# Why does ladder DΓA need a λ correction, and which sum rule fixes λ?

**Question**

I am studying the Hubbard model on the honeycomb lattice near its antiferromagnetic transition with the ladder dynamical vertex approximation (DΓA). How does the lattice susceptibility follow from the impurity one? Why is it then replaced by $(\chi^{-1}+\lambda)^{-1}$ to repair the $1/i\nu$ tail of the self-energy, and is that the same as imposing the sum rule for $\chi_{\uparrow\uparrow}$? And how can a condition on a high-frequency tail give a correlation length that is exponential in $1/T$?

---

**Answer**

The ladder shifts the on-site charge and spin fluctuations from their impurity values by amounts $\delta_d$ and $\delta_m$. The up-up sum rule requires $\delta_d+\delta_m=0$, and the tail requires $\delta_d+3\delta_m=0$. One $\lambda$ per channel satisfies both, and in two dimensions the spin condition keeps the correlation length finite at every $T>0$.

## 1. Conventions and premises

Set $\hbar=k_B=1$ and take

$$H=\sum_{ij\sigma}h_{ij}c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},$$

where the real symmetric matrix $h$ contains the hopping and the chemical potential. The state is invariant under spin rotations, and all sites are equivalent, with $n$ electrons each. The propagator $G_{ij}(\tau)=-\langle T_\tau c_{i\sigma}(\tau)c^\dagger_{j\sigma}\rangle$ is then symmetric in $i,j$. Matsubara frequencies $\nu,\nu'$ are fermionic and $\omega$ is bosonic.

The charge ($r=d$) and spin ($r=m$) susceptibilities are

$$\chi_{r,ij}(\omega)=\frac12\int_0^{1/T}d\tau\,e^{i\omega\tau}\langle O_{r,i}(\tau)O_{r,j}(0)\rangle,$$

with $O_d=n_\uparrow+n_\downarrow-n$ and $O_m=n_\uparrow-n_\downarrow$. The bare interactions in these channels are $U_d=U$ and $U_m=-U$.

The approximation consists of the following premises.

1. **Propagators.** All lines are those of dynamical mean-field theory. They contain the self-energy $\Sigma_{\rm loc}$ of an Anderson impurity with the same $U$ and $n$, and $G_{ii}=G_{\rm loc}$.
2. **Local vertex.** The particle-hole irreducible vertex $\Gamma_r(\nu,\nu',\omega)$ of the lattice is that of the impurity, with all four legs on one site.
3. **Ladders.** The nonlocal part of the full vertex consists of the direct and the crossed particle-hole ladder.
4. **Regularity.** $\Gamma_r$ is bounded and tends to $U_r$ as $|\nu|\to\infty$ at fixed $\nu',\omega$. The inverses written below exist, and the frequency sums converge absolutely.

## 2. Two identities of the Hubbard model

**The up-up sum rule.** Summing over $\omega$ gives the equal-time fluctuation

$$S_r=T\sum_\omega\chi_{r,ii}(\omega)=\tfrac12\langle O_{r,i}^2\rangle .$$

The mixed terms cancel in $O_d^2+O_m^2$, so $\chi_{\uparrow\uparrow}=(\chi_d+\chi_m)/2$. Since $n_\uparrow^2=n_\uparrow$,

$$\frac{S_d+S_m}{2}=\langle n_\uparrow^2\rangle-\langle n_\uparrow\rangle^2=\frac n2\Big(1-\frac n2\Big).\tag{1}$$

**The tail.** At large frequency $G=1/i\nu+M_1/(i\nu)^2+M_2/(i\nu)^3+\dots$ as a matrix in the sites. From $[c_{i\sigma},H]=\sum_jh_{ij}c_{j\sigma}+Un_{i,-\sigma}c_{i\sigma}$ the moments are

$$M_1=\langle\{[c,H],c^\dagger\}\rangle=h+\frac{Un}{2},$$

$$M_2=\langle\{[c,H],[H,c^\dagger]\}\rangle=h^2+Unh+\frac{U^2n}{2}.$$

Inverting the series gives $G^{-1}=i\nu-M_1-(M_2-M_1^2)/i\nu+\dots$, and comparison with $G^{-1}=i\nu-h-\Sigma$ yields

$$\Sigma_{ii}(\nu)=\frac{Un}{2}+\frac{U^2}{i\nu}\,\frac n2\Big(1-\frac n2\Big)+\dots\tag{2}$$

The matrix $h$ has dropped out, and the same algebra applies to one interacting site coupled to a bath. The impurity therefore obeys both (1) and (2).

## 3. The ladder susceptibility

At fixed $\omega$, let $\hat\chi_r$ be the two-particle correlation function as a matrix in the combined index $(i,\nu)$, normalised so that $\chi_{r,ij}=\sum_{\nu\nu'}\hat\chi_r^{i\nu,j\nu'}$. The bubble is

$$\hat\chi_0^{i\nu,j\nu'}=-T\,\delta_{\nu\nu'}\,G_{ij}(\nu)\,G_{ji}(\nu+\omega).$$

The full vertex $F_r$ and the irreducible vertex $\Gamma_r$ are defined by

$$\hat\chi_r=\hat\chi_0-\hat\chi_0F_r\hat\chi_0=\hat\chi_0-\hat\chi_0\Gamma_r\hat\chi_r.\tag{3}$$

The second form is the Bethe–Salpeter equation. Multiplying it by $\hat\chi_0^{-1}$ from the left and $\hat\chi_r^{-1}$ from the right gives $\hat\chi_r^{-1}=\hat\chi_0^{-1}+\Gamma_r$. For the impurity the same step gives $\Gamma_r=\hat\chi_{r,\rm loc}^{-1}-\hat\chi_{0,\rm loc}^{-1}$.

By premise 2 the two vertices coincide. Eliminating $\Gamma_r$ and Fourier transforming,

$$\boxed{\hat\chi_{r,q}^{-1}=\hat\chi_{r,\rm loc}^{-1}-\hat\chi_{0,\rm loc}^{-1}+\hat\chi_{0,q}^{-1}}\tag{4}$$

These are matrices in fermionic frequency and, on the honeycomb lattice, in the sublattice index, on which the two local terms act as the unit matrix. Inverting (4) and then summing over $\nu,\nu'$ gives the $2\times2$ matrix $\chi_r(q,\omega)$.

## 4. The self-energy

The commutator $[c_{i\sigma},H]$ couples $G$ to a two-particle function. Its disconnected part gives the Hartree term and its connected part contains the full vertex, which is the Schwinger–Dyson equation of motion:

$$\Sigma_{ij}(\nu)=\frac{Un}{2}\delta_{ij}-UT^2\sum_{\nu'\omega}\sum_{lps}F_{\uparrow\downarrow}^{il,ps}(\nu,\nu',\omega)\,G_{lj}(\nu+\omega)\,G_{pj}(\nu')\,G_{js}(\nu'+\omega).$$

Spin-rotation invariance gives a ladder the spin structure $\frac12(F_d\,1\otimes1+F_m\sum_\alpha\sigma^\alpha\otimes\sigma^\alpha)$, with Pauli matrices $\sigma^\alpha$. For opposite spins, its element without spin exchange is $(F_d-F_m)/2$, and its element with spin exchange is $F_m$. Premise 3 then gives three terms.

- The direct ladder has $l=i$ and $s=p$, and contributes $(F_d-F_m)/2$.
- The crossed ladder arises by exchanging the legs $(l,\nu+\omega)$ and $(p,\nu')$, which brings a fermionic minus sign and selects the spin-exchange element. The product of the three propagators is unchanged by this relabelling, so the contribution is that of a direct ladder with vertex $-F_m$.
- Each ladder contains the full local vertex, so $F_{\uparrow\downarrow,\rm loc}$ is subtracted once.

Equation (3) implies $F_r\hat\chi_0=\Gamma_r\hat\chi_r$. Define

$$L_{r,ij}(\nu,\omega)=\sum_{\nu'}[\Gamma_r\hat\chi_r]^{i\nu,j\nu'},\qquad B_{ij}(\nu,\omega)=\sum_{\nu'}[F_{\uparrow\downarrow,\rm loc}\,\hat\chi_0]^{i\nu,j\nu'}.$$

The three terms add up to

$$\Sigma_{ij}(\nu)=\frac{Un}{2}\delta_{ij}+UT\sum_\omega\Big[\tfrac12L_d-\tfrac32L_m-B\Big]_{ij}G_{ij}(\nu+\omega).\tag{5}$$

With impurity quantities throughout, crossing symmetry makes the direct, crossed and subtracted terms equal, so (5) returns $\Sigma_{\rm loc}$. On the lattice $G_{ii}=G_{\rm loc}$, and hence $B_{ii}=B_{\rm loc}$. Subtracting the impurity equation removes $B$:

$$\Sigma_{ii}(\nu)-\Sigma_{\rm loc}(\nu)=UT\sum_\omega\Big[\tfrac12\delta L_d-\tfrac32\delta L_m\Big]G_{\rm loc}(\nu+\omega),\tag{6}$$

where $\delta L_r=L_{r,ii}-L_{r,\rm loc}$.

## 5. The λ correction and the tail

As $|\nu|\to\infty$ at fixed $\omega$, premise 4 allows $\Gamma_r$ to be replaced by $U_r$ inside $L_r$. Both frequency indices of $\hat\chi_r$ are then summed freely, so $L_r\to U_r\chi_r$.

Define the three-leg vertex $\gamma_r(q,\nu,\omega)$ by

$$1-L_r=\gamma_r\,(1-U_r\chi_r).$$

The limit just found says that $\gamma_r\to1$. The Moriya correction keeps $\gamma_r$ and shifts the inverse of the physical susceptibility by a real constant:

$$\chi_r^\lambda=(\chi_r^{-1}+\lambda_r)^{-1},\qquad L_r^\lambda=1-\gamma_r\,(1-U_r\chi_r^\lambda).\tag{7}$$

Thus $L_r^\lambda\to U_r\chi_r^\lambda$, and $\lambda_r=0$ is the uncorrected ladder. From now on $L_r^\lambda$ stands for $L_r$ in (5) and (6). As further regularity premises, take $\gamma_r$ bounded and $|\delta L_r|\le C/(T^2+\omega^2)$ with $C$ independent of $\nu$.

Multiply (6) by $i\nu$ and split the sum at $|\omega|=|\nu|/2$. The spectral representation gives $|G_{\rm loc}(\nu)|\le1/|\nu|$, which controls both parts.

- For $|\omega|\ge|\nu|/2$ the terms are bounded by a constant times $|\nu|/(\omega^2|\nu+\omega|)$. Their sum is of order $\ln|\nu|/|\nu|$ and vanishes in the limit.
- For $|\omega|<|\nu|/2$ the factor $i\nu\,G_{\rm loc}(\nu+\omega)$ is bounded by 2 and tends to 1. By dominated convergence the limit can be taken term by term.

With the definition

$$\delta_r=T\sum_\omega\big[\chi^\lambda_{r,ii}(\omega)-\chi_{r,\rm loc}(\omega)\big]=S_r(\lambda_r)-S_{r,\rm loc},$$

the limit is $U(\frac12U_d\delta_d-\frac32U_m\delta_m)$. Adding the impurity tail (2) gives

$$\boxed{\Sigma_{ii}(\nu)=\frac{Un}{2}+\frac{U^2}{i\nu}\Big[\frac n2\Big(1-\frac n2\Big)+\frac12\delta_d+\frac32\delta_m\Big]+o(1/\nu)}\tag{8}$$

## 6. The condition on λ

The tail (8) agrees with (2) if and only if $\delta_d+3\delta_m=0$. Because the impurity obeys (1), the lattice obeys it if and only if $\delta_d+\delta_m=0$. The two equations are linearly independent, so they hold together if and only if

$$\boxed{T\sum_\omega\chi^\lambda_{r,ii}(\omega)=S_{r,\rm loc}\quad\text{for }r=d\text{ and }r=m}\tag{9}$$

If $\delta_d=0$, restoring the up-up sum rule with $\lambda_m$ is equivalent to restoring the tail. If $\delta_d\ne0$ and $\lambda_m$ alone is tuned to (1), then $\delta_m=-\delta_d$, and the coefficient of $1/i\nu$ is off by $-U^2\delta_d$.

To solve (9), assume that $\chi_r^{-1}(q,\omega)$ is Hermitian, with eigenvalues $x_\pm(q,\omega)$ that have a lowest value $x_{\min}$ and are smooth in $q$ there. With $v$ the area per site,

$$S_r(\lambda)=Tv\sum_\omega\sum_\pm\int_{\rm BZ}\frac{d^2q}{(2\pi)^2}\,\frac1{x_\pm(q,\omega)+\lambda}.$$

A positive susceptibility requires $\lambda>-x_{\min}$. On this interval $S_r$ decreases strictly and tends to zero as $\lambda\to\infty$. At the lower end it diverges, because the denominator vanishes at least quadratically and $\int d^2q/q^2$ diverges.

Hence (9) has one and only one admissible solution at every $T>0$, and $x_{\min}+\lambda>0$ there. The corrected susceptibility stays finite even where the uncorrected ladder is unstable, with $x_{\min}<0$.

## 7. The correlation length

Néel order on the honeycomb lattice has $q=0$ and opposite signs on the two sublattices. Let this be the softest spin mode, with

$$x_-(q,0)+\lambda_m\simeq A\,(q^2+\xi^{-2}),$$

which defines the stiffness $A>0$ and the correlation length $\xi$. Integrate this form over a disc $q<\Lambda$ of fixed radius, and call the rest of $S_m$, which includes all terms with $\omega\ne0$, $R$. Condition (9) becomes

$$S_{m,\rm loc}=\frac{Tv}{4\pi A}\ln(1+\Lambda^2\xi^2)+R,$$

or

$$\Lambda^2\xi^2=\exp\Big[\frac{4\pi A\,(S_{m,\rm loc}-R)}{vT}\Big]-1.$$

Suppose that along the solution $A$, $S_{m,\rm loc}$ and $R$ have limits $A_0>0$, $S_0$ and $R_0$ as $T\to0$. If $S_0>R_0$, the static long-wavelength modes must carry a finite weight although their prefactor $T$ vanishes. The logarithm then grows as $1/T$:

$$\boxed{\xi\sim e^{E_*/T},\qquad E_*=\frac{2\pi A_0}{v}(S_0-R_0)}\tag{10}$$

Here $\sim$ means $T\ln(\Lambda\xi)\to E_*$. The inequality $S_0>R_0$ is a premise of the exponential law.

## 8. Illustration on the honeycomb lattice

Take $n=1$ and a local charge susceptibility, so that $\delta_d=0$. For the frequency-summed spin susceptibility assume the model

$$\chi_m^{-1}(q,\omega)=\frac{\omega^2+\Omega^2}{Z}+J\begin{pmatrix}0&f_q\\f_q^*&0\end{pmatrix},\qquad Z=2\Omega S_0\tanh\frac{\Omega}{2T}.$$

The first term is $\chi_{m,\rm loc}^{-1}$, and $f_q=\sum_be^{iq\cdot b}$ runs over the three bond vectors of length $a$. The identity $T\sum_\omega(\omega^2+E^2)^{-1}=\coth(E/2T)/2E$ gives $S_{m,\rm loc}=S_0$ at every $T$. The assumed parameters are $S_0$ = 0.4, $\Omega$ = 100 meV and $J$ = 90 meV, and all numbers below belong to this model.

The shifted eigenvalues are

$$x_\pm+\lambda_m=\frac{\omega^2+\Delta^2}{Z}+J(3\pm|f_q|),\qquad \Delta^2=\Omega^2-3ZJ+Z\lambda_m.$$

Since $|f_q|\simeq3-\frac34a^2q^2$ and $v=3\sqrt3\,a^2/4$,

$$A=\tfrac34Ja^2,\qquad \xi=\frac{a}{\Delta}\sqrt{\frac{3ZJ}{4}}.$$

Let $\rho(\epsilon)$ be the density of the values $\pm|f_q|$, normalised to 1. Counting the states in a small disc around $q=0$ gives its edge value $\rho_0=v/(3\pi a^2)=\sqrt3/(4\pi)$. Condition (9) reads

$$S_0=\frac TJ\sum_\omega g\Big(3+\frac{\omega^2+\Delta^2}{ZJ}\Big),\tag{11}$$

where $g$ is the honeycomb lattice Green's function. For $z>3$,

$$g(z)=\int\frac{\rho(\epsilon)\,d\epsilon}{z-\epsilon}=\frac{2z}{\pi\sqrt P}\,K\Big(-\frac{16z}{P}\Big),\qquad P=(z+1)^3(z-3),$$

with $K(y)=\int_0^{\pi/2}(1-y\sin^2\phi)^{-1/2}d\phi$.

**Without the correction.** At $\lambda_m=0$ the gap $\Delta$ closes when $\tanh(\Omega/2T)=\Omega/(6JS_0)$, that is at $T_0$ = 99.8 meV. Above this, at $T$ = 120 meV, the right side of (11) gives $\delta_m$ = 0.173. The tail coefficient in (8) is then 0.509 $U^2$ instead of $U^2/4$, and $\lambda_m$ = 71.8 meV restores it.

**The transition.** At $T=0$ and $\Delta=0$ the right side of (11) becomes

$$S_c=I\sqrt{\frac{2\Omega S_0}{J}},\qquad I=\frac1\pi\int_0^\infty g(3+u^2)\,du,$$

with $I$ = 0.397. A gap survives at $T=0$ if $S_c>S_0$, so the antiferromagnetic transition lies at $J_c=2\Omega I^2/S_0$ = 78.8 meV. The assumed $J$ is on the ordered side, with $S_c$ = 0.374.

**Low temperature.** Doing the frequency sum in (11) first gives

$$S_0=\int d\epsilon\,\rho(\epsilon)\,\frac{Z}{2E}\Big[1+\frac{2}{e^{E/T}-1}\Big],\qquad E^2=\Delta^2+ZJ(3-\epsilon).$$

For $T,\Delta\ll\sqrt{ZJ}$ and $T\ll\Omega$, the leading dependence on $T$ and $\Delta$ comes from the band edge, where $\rho\,Z\,|d\epsilon|/2E=(\rho_0/J)\,dE$ and $E$ starts at $\Delta$. The first term in the bracket gives $S_c-\rho_0\Delta/J$, and the second gives $-(2\rho_0T/J)\ln(1-e^{-\Delta/T})$. Combining them,

$$2\sinh\frac{\Delta}{2T}=e^{-E_*/T},\qquad E_*=\frac{J(S_0-S_c)}{2\rho_0}=\frac{2\pi J}{\sqrt3}(S_0-S_c).\tag{12}$$

Just below $J_c$, $E_*$ is negative and $\Delta\to2|E_*|$, so $\xi$ saturates. At $J_c$, $\Delta\propto T$ and $\xi\propto1/T$. Above $J_c$, $\Delta\to Te^{-E_*/T}$ and $\xi\propto e^{E_*/T}/T$, which is (10) with $R_0=S_c$.

For the assumed parameters $E_*$ = 8.38 meV. Solving (11) numerically at four temperatures below $T_0$ gives:

| $T$ (meV) | $\Delta$ from (11) (meV) | $\xi/a$ from (11) | $\xi/a$ from (12) |
|---|---|---|---|
| 16 | 9.34 | 7.85 | 7.85 |
| 8 | 2.80 | 26.2 | 26.3 |
| 4 | 0.492 | 149 | 149 |
| 2 | 0.0303 | 2430 | 2430 |

In each row the solution of (11) has $\delta_d=\delta_m=0$, so the up-up sum rule holds and the tail is $U^2/(4i\nu)$. Between the two lowest temperatures, the slope of $\ln(T\xi)$ against $1/T$ from (11) is 8.38 meV, in agreement with $E_*$.

How does the correlation length grow on cooling on either side of the transition? The plot shows $\xi/a$ from (12) against $1/T$ for $J$ = 90 meV, $J=J_c$ and $J$ = 70 meV, at fixed $S_0$ = 0.4 and $\Omega$ = 100 meV, with the four solutions of (11) as points. Above $J_c$ the curve approaches a straight line on the logarithmic axis, which is the exponential law (10), while $\xi$ grows only as $1/T$ at $J_c$ and saturates below it.

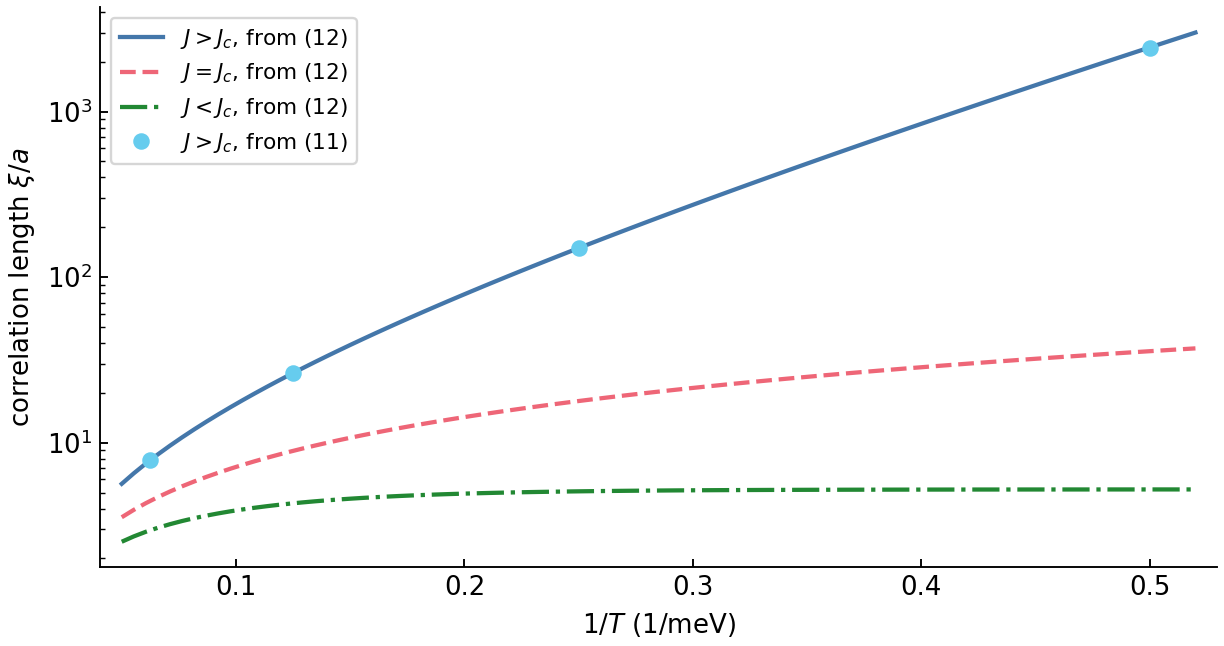

